# Strain of reciprocal vectors and interplanar spacings

A homogeneous deformation $F$ carries each lattice vector $\mathbf r_0$ of a reference crystal to $\mathbf r=F\mathbf r_0$. A reciprocal vector $\mathbf g_0$ and the spacing $d_0$ of its planes then become $\mathbf g$ and $d$, with

$$\mathbf g=F^{-T}\mathbf g_0,\qquad \frac{d_0}{d}=|F^{-T}\mathbf n_0|=\sqrt{\mathbf n_0\cdot C^{-1}\mathbf n_0}.$$

To first order in the deformation, and at fixed wavelength,

$$\frac{\delta d}{d}=\mathbf n\cdot\varepsilon\,\mathbf n=-\cot\theta\,\delta\theta .$$

If the strain has no shear components involving the surface normal (axis 3), planes whose normal is inclined by $\psi$ to that axis obey

$$\frac{\delta d}{d}=\varepsilon_{33}+(\varepsilon_\varphi-\varepsilon_{33})\sin^2\psi .$$

This page derives these relations twice, compares the premises, and uses them to find the strain of a model GaN film on sapphire from its $0\,0\,0\,2$ and $1\,0\,\bar1\,5$ reflections.

## Conventions

- Reciprocal vectors carry no factor $2\pi$: $\mathbf g\cdot\mathbf r$ is an integer for every lattice vector $\mathbf r$, and $|\mathbf g|=1/d$. The spacing of the reflection $0\,0\,0\,2$ is therefore half the lattice constant $c$.
- $\mathbf n_0=\mathbf g_0/|\mathbf g_0|$ is the unit normal of the planes before deformation, and $\mathbf n$ is the unit normal after it.
- $F$ is invertible with $\det F>0$. The symbol $F^{-T}$ means the transpose of the inverse, and $C=F^TF$.
- $H=F-I$ is the displacement gradient. Its symmetric part is the strain $\varepsilon=(H+H^T)/2$, and its antisymmetric part is the small rotation $\omega=(H-H^T)/2$.
- $\delta d=d-d_0$, and extension is positive. The angle $\theta$ is the Bragg angle, half the angle between the incident and the diffracted beam.
- The azimuth $\varphi$ is measured in the surface from axis 1, so that $\mathbf n_0=(\sin\psi\cos\varphi,\ \sin\psi\sin\varphi,\ \cos\psi)$. The strain along the surface direction $\mathbf e_\varphi=(\cos\varphi,\sin\varphi,0)$ is
$$\varepsilon_\varphi=\varepsilon_{11}\cos^2\varphi+\varepsilon_{12}\sin2\varphi+\varepsilon_{22}\sin^2\varphi .$$

## Route A: the integers carried by the lattice

**The vector map.** The vector $\mathbf g_0$ assigns the integer $\mathbf g_0\cdot\mathbf r_0$ to each lattice vector. A deformation moves the lattice points but leaves their labels alone, so the deformed planes belong to the vector $\mathbf g$ that assigns the same integer to the moved lattice vector:

$$\mathbf g\cdot F\mathbf r_0=\mathbf g_0\cdot\mathbf r_0 .$$

The left side equals $(F^T\mathbf g)\cdot\mathbf r_0$. The equality holds for three linearly independent vectors $\mathbf r_0$, so $F^T\mathbf g=\mathbf g_0$, which gives

$$\mathbf g=F^{-T}\mathbf g_0 .$$

**The spacing.** The planes are the sets $\mathbf g\cdot\mathbf x=m$ with integer $m$. A step of length $s$ along their normal changes $\mathbf g\cdot\mathbf x$ by $|\mathbf g|s$. The next plane is reached when this change is 1, hence $d=1/|\mathbf g|$. With $\mathbf g_0=\mathbf n_0/d_0$,

$$\frac{d_0}{d}=\frac{|\mathbf g|}{|\mathbf g_0|}=|F^{-T}\mathbf n_0| .$$

Squaring the right side gives $\mathbf n_0\cdot F^{-1}F^{-T}\mathbf n_0$. Since $F^{-1}F^{-T}=(F^TF)^{-1}=C^{-1}$, the second form $\sqrt{\mathbf n_0\cdot C^{-1}\mathbf n_0}$ follows.

**Small deformation.** To first order in $H$, $F^{-T}=I-H^T$. Therefore

$$\frac{d_0^2}{d^2}=|\mathbf n_0-H^T\mathbf n_0|^2=1-2\,\mathbf n_0\cdot H^T\mathbf n_0=1-2\,\mathbf n_0\cdot\varepsilon\,\mathbf n_0 ,$$

because the antisymmetric part of $H$ drops out of the quadratic form. Taking the power $-1/2$ gives $d/d_0=1+\mathbf n_0\cdot\varepsilon\,\mathbf n_0$. The normals $\mathbf n$ and $\mathbf n_0$ differ by a term of first order, so exchanging them in this expression changes it in second order.

**The Bragg angle.** In elastic diffraction the incident and the diffracted wave vectors both have length $1/\lambda$, and by the Laue condition they differ by $\mathbf g$. They enclose the angle $2\theta$, so $|\mathbf g|=2\sin\theta/\lambda$. At fixed $\lambda$,

$$\frac{\delta|\mathbf g|}{|\mathbf g|}=\cot\theta\,\delta\theta,\qquad \frac{\delta d}{d}=-\frac{\delta|\mathbf g|}{|\mathbf g|}=-\cot\theta\,\delta\theta .$$

An extended spacing lowers the Bragg angle.

**Inclined planes.** Inserting the components of $\mathbf n_0$ into the quadratic form gives

$$\mathbf n_0\cdot\varepsilon\,\mathbf n_0=\varepsilon_\varphi\sin^2\psi+\varepsilon_{33}\cos^2\psi+(\varepsilon_{13}\cos\varphi+\varepsilon_{23}\sin\varphi)\sin2\psi .$$

With $\varepsilon_{13}=\varepsilon_{23}=0$ the last term vanishes. Replacing $\cos^2\psi$ by $1-\sin^2\psi$ then gives the linear law in $\sin^2\psi$. Its intercept is the strain along the surface normal, and its slope is the difference between the in-plane and the normal strain.

**Rotation.** Let a rotation $Q$ follow the deformation, so that $F$ becomes $QF$. Since $Q^{-T}=Q$, the new reciprocal vector is $QF^{-T}\mathbf g_0=Q\mathbf g$. It has the length of $\mathbf g$, and $d$ does not change. For a small deformation,

$$\delta\mathbf g=-H^T\mathbf g_0=-\varepsilon\,\mathbf g_0+\omega\,\mathbf g_0 .$$

The rotational part satisfies $\mathbf g_0\cdot\omega\,\mathbf g_0=0$, so it is transverse to $\mathbf g_0$. The strain part can have components both along $\mathbf g_0$ and across it. A transverse shift of a reflection is therefore no proof of a rotation.

## Route B: the shortest path between two planes

**The minimum problem.** This route uses distances in real space and no reciprocal vector. Mark two parallel planes in the undeformed body, $\mathbf n_0\cdot\mathbf x=0$ and $\mathbf n_0\cdot\mathbf x=d_0$. The linear map $F$ sends them to two parallel planes. Their distance is the length of the shortest vector from the origin, which lies on the first plane, to a point $F\mathbf x$ of the second:

$$d^2=\min_{\mathbf n_0\cdot\mathbf x=d_0}|F\mathbf x|^2=\min_{\mathbf n_0\cdot\mathbf x=d_0}\mathbf x\cdot C\mathbf x .$$

**Its solution.** Since $F$ is invertible, $C$ is positive definite, and the stationary point under the linear constraint is the minimum. With a Lagrange multiplier $\mu$ the stationarity condition is $C\mathbf x=\mu\,\mathbf n_0$. Hence $\mathbf x_*=\mu\,C^{-1}\mathbf n_0$, and the constraint fixes

$$\mu=\frac{d_0}{\mathbf n_0\cdot C^{-1}\mathbf n_0} .$$

The minimum value is $\mathbf x_*\cdot C\mathbf x_*=\mu\,\mathbf n_0\cdot\mathbf x_*=\mu d_0$, so

$$d^2=\frac{d_0^2}{\mathbf n_0\cdot C^{-1}\mathbf n_0} .$$

**Recovering the vector map.** The shortest vector in the deformed body is $\mathbf y_*=F\mathbf x_*=\mu\,FC^{-1}\mathbf n_0=\mu F^{-T}\mathbf n_0$. It is perpendicular to the deformed planes and has length $d$. The vector with this direction and length $1/d$ is

$$\frac{\mathbf y_*}{|\mathbf y_*|^2}=\frac{\mu F^{-T}\mathbf n_0}{\mu d_0}=F^{-T}\frac{\mathbf n_0}{d_0} .$$

This is $F^{-T}\mathbf g_0$, the vector found in route A.

**Small deformation.** Write $C=I+2E$ with small $E$, and $\mathbf x=d_0(\mathbf n_0+\mathbf u)$ with $\mathbf u\perp\mathbf n_0$, which satisfies the constraint. Then

$$\frac{d^2}{d_0^2}=\min_{\mathbf u}\left[1+2\,\mathbf n_0\cdot E\mathbf n_0+4\,\mathbf u\cdot E\mathbf n_0+\mathbf u\cdot C\mathbf u\right].$$

Stationarity requires the components of $C\mathbf u+2E\mathbf n_0$ perpendicular to $\mathbf n_0$ to vanish. The minimising $\mathbf u$ is thus of first order in $E$, and the last two terms in the bracket are of second order. What remains is $d/d_0=1+\mathbf n_0\cdot E\mathbf n_0$. From $C=(I+H)^T(I+H)$ it follows that $E=\varepsilon+H^TH/2$, so $E=\varepsilon$ to first order in $H$.

The choice $\mathbf u=0$ describes the material line that was perpendicular to the planes at the start. Since it is one of the candidates in the minimum,

$$d\le d_0\,|F\mathbf n_0| .$$

The spacing and the length of this line agree to first order, although they can differ in second order.

**The Bragg angle.** Rays reflected specularly at glancing angle $\theta$ from successive planes differ in path by $2d\sin\theta$. The first-order condition for reinforcement is $2d\sin\theta=\lambda$. The logarithm of this relation, differentiated at fixed $\lambda$, gives $\delta d/d+\cot\theta\,\delta\theta=0$.

**Inclined planes.** To first order $d$ is the deformed length of the segment $d_0\mathbf n_0$. This segment is the hypotenuse of a right triangle with one leg $d_0\sin\psi$ along $\mathbf e_\varphi$ in the surface and one leg $d_0\cos\psi$ along the surface normal. With $\varepsilon_{13}=\varepsilon_{23}=0$ the right angle between the legs is preserved to first order. The legs stretch by the factors $1+\varepsilon_\varphi$ and $1+\varepsilon_{33}$, and Pythagoras gives

$$\frac{d^2}{d_0^2}=\sin^2\psi\,(1+2\varepsilon_\varphi)+\cos^2\psi\,(1+2\varepsilon_{33}) .$$

Half the first-order change of this expression is $\varepsilon_{33}+(\varepsilon_\varphi-\varepsilon_{33})\sin^2\psi$.

**Rotation.** Replacing $F$ by $QF$ leaves $C=F^TQ^TQF=F^TF$ as it was, so the minimum problem and $d$ are unchanged. The shortest vector $\mathbf y_*$ becomes $Q\mathbf y_*$. For an infinitesimal rotation its tip moves perpendicular to it, and the vector $\mathbf y_*/|\mathbf y_*|^2$ moves in the same transverse direction.

## What each route assumes

Both routes need one $F$ that applies to all lattice vectors, or to all marked points, of the region considered. Both compare with a stated reference state, and both need fixed $\lambda$ for the angular relation. The law in $\sin^2\psi$ needs $\varepsilon_{13}=\varepsilon_{23}=0$ in either case.

| Step | Route A | Route B |
|---|---|---|
| Object | periodic lattice with integer labels | two marked planes in a body |
| Source of $F^{-T}$ | labels are preserved | the shortest vector is perpendicular to the planes |
| Use of lengths | after the vector map | from the first line |
| Small quantity | $H$, so small strain and small rotation | $E$, so small strain and any rotation |
| Diffraction | Laue condition, elastic scattering | specular reflection from successive planes |

The fourth row matters for a crystal that has turned through a large angle. The form $\mathbf n_0\cdot E\mathbf n_0$ still applies to it, whereas $\varepsilon$ formed from $H$ then contains a contribution of the rotation. Route A reaches the same range after the polar decomposition $F=RU$, with $R$ a rotation and $U$ symmetric and positive definite: $R$ drops out of $|F^{-T}\mathbf n_0|$, and $U-I$ takes the place of $\varepsilon$.

Neither route refers to the positions of atoms inside the cell. A relative shift of the sublattices at fixed lattice vectors changes neither $\mathbf g$ nor $d$.

## A shear that exposes a missing transpose

Take the finite simple shear $F=I+\gamma\,\mathbf e_1\otimes\mathbf e_3$, which moves each point along axis 1 by $\gamma$ times its height on axis 3. Its inverse transpose is $F^{-T}=I-\gamma\,\mathbf e_3\otimes\mathbf e_1$.

- For planes with normal $\mathbf e_3$, $F^{-T}\mathbf e_3=\mathbf e_3$. These planes slide over one another, and $d=d_0$. The material line along $\mathbf e_3$ grows by the factor $\sqrt{1+\gamma^2}$, in accordance with the inequality of route B.
- For planes with normal $\mathbf e_1$, $F^{-T}\mathbf e_1=\mathbf e_1-\gamma\,\mathbf e_3$. Their spacing falls to $d_0/\sqrt{1+\gamma^2}$, a change of second order, consistent with $\varepsilon_{11}=0$.
- For planes with normal $(\mathbf e_1+\mathbf e_3)/\sqrt2$, $d_0/d=\sqrt{[1+(1-\gamma)^2]/2}$. To first order $\delta d/d=\gamma/2$, which equals $\mathbf n_0\cdot\varepsilon\,\mathbf n_0$ with $\varepsilon_{13}=\gamma/2$.

Using $F^{-1}$ in place of $F^{-T}$ would give the sliding planes the spacing $d_0/\sqrt{1+\gamma^2}$, in contradiction to the first case.

## GaN film on sapphire: two reflections, two strains

**The model.** The film is a hexagonal lattice with its $c$ axis along the surface normal, equal strain $\varepsilon_\parallel$ in all surface directions and no shear. Its unstrained lattice constants are assumed to be $a_0=$ 3.19 Å and $c_0=$ 5.19 Å. The strains below refer to this assumed reference. The wavelength is 1.5406 Å.

For a hexagonal lattice with constants $a$ and $c$, the reciprocal basis vector $\mathbf b_1$ lies in the surface with length $2/(\sqrt3a)$, and $\mathbf b_3$ lies along the normal with length $1/c$. The two reflections belong to $2\mathbf b_3$ and $\mathbf b_1+5\mathbf b_3$, so

$$\frac1{d_{0\,0\,0\,2}}=\frac2c,\qquad \frac1{d_{1\,0\,\bar1\,5}^2}=\frac4{3a^2}+\frac{25}{c^2},\qquad \tan\psi=\frac{2c}{5\sqrt3\,a} .$$

The planes $0\,0\,0\,2$ have $\psi=0$. For $1\,0\,\bar1\,5$ the reference lattice gives $\psi=$ 20.6° and $\sin^2\psi=$ 0.124.

**Zero of the angle scale.** Suppose that each reading of $\theta$ exceeds the true Bragg angle by the same offset $\eta$. The substrate can fix $\eta$ if it is taken as unstrained. Its compiled lattice constant is $c=$ 12.991 Å (Lallet 2009, room temperature presumed), and the spacing of its $0\,0\,0\,6$ planes is $c/6$. The calculated Bragg angle is 20.8406°, the reading is 20.8506°, and the difference is $\eta=$ 0.0100°.

**Linear evaluation.** Each film reading is reduced by $\eta$ and compared with the angle $\theta_0$ of the reference lattice. The spacing strain is $e=-\cot\theta_0\,(\theta-\theta_0)$.

| Reflection | Reading (°) | $\theta$ (°) | $\theta_0$ (°) | $e$ (%) |
|---|---|---|---|---|
| $0\,0\,0\,2$ | 17.2637 | 17.2537 | 17.2679 | 0.0798 |
| $1\,0\,\bar1\,5$ | 52.4153 | 52.4053 | 52.4436 | 0.0514 |

The first reflection gives $\varepsilon_{33}=e_1$ directly. The law in $\sin^2\psi$, solved for the in-plane strain, gives

$$\varepsilon_\parallel=e_1+\frac{e_2-e_1}{\sin^2\psi} .$$

The results are $\varepsilon_{33}=$ 0.0798 % and $\varepsilon_\parallel=$ −0.149 %. The model film is compressed in the surface and extended along its normal.

**Finite-strain evaluation.** The same corrected angles give $1/d=2\sin\theta/\lambda$ without linearisation. Solving the two spacing formulas for the lattice constants yields $c=$ 5.1941 Å and $a=$ 3.1853 Å. The corresponding strains are $c/c_0-1=$ 0.0798 % and $a/a_0-1=$ −0.149 %. Each linear strain agrees with its finite-strain value to better than one part in a hundred.

**Why the offset matters.** An uncorrected offset adds $-\cot\theta_0\,\eta$ to each $e$. In the in-plane strain this becomes

$$\Delta\varepsilon_\parallel=-\eta\left[\cot\theta_{0,1}+\frac{\cot\theta_{0,2}-\cot\theta_{0,1}}{\sin^2\psi}\right],$$

where the indices 1 and 2 denote $0\,0\,0\,2$ and $1\,0\,\bar1\,5$. Here the shift is 0.289 %, and the uncorrected readings would give $\varepsilon_\parallel=$ 0.140 %. The sign is reversed: the compressed film would appear stretched. The division by $\sin^2\psi$ multiplies an error of $e_2$ by 8.08.

How does an offset of only 0.0100° reverse the sign of the in-plane strain? The plot shows the linear law in $\sin^2\psi$ through the two reflections, with and without the correction by $\eta$, for the same wavelength and reference lattice. Both reflections lie near the left edge, and the lines extended from them to $\sin^2\psi=1$, where $\delta d/d=\varepsilon_\parallel$, end on opposite sides of zero.

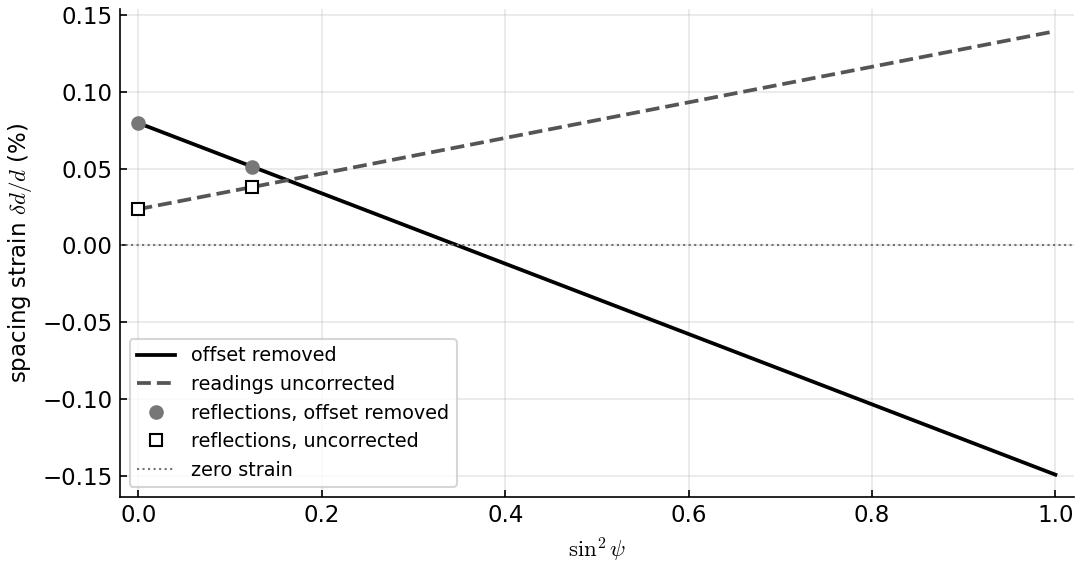

**Strain or tilt.** The strain also turns the normal of the inclined planes. Differentiating the formula for $\tan\psi$ gives

$$\delta\psi=(\varepsilon_{33}-\varepsilon_\parallel)\sin\psi\cos\psi ,$$

which is 0.0432° for this film. A rigid tilt of the film by a small angle $\beta$ in the plane of $\mathbf b_1$ and $\mathbf b_3$ moves the normals as well, but leaves both spacings alone. The reflections $1\,0\,\bar1\,5$ and $\bar1\,0\,1\,5$ lie on opposite sides of the film's $c$ axis. Their signed inclinations to the substrate normal are

$$\psi_+=\psi+\delta\psi+\beta,\qquad \psi_-=-(\psi+\delta\psi)+\beta .$$

Half the difference, $(\psi_+-\psi_-)/2=\psi+\delta\psi$, contains the strain, and half the sum is the tilt $\beta$.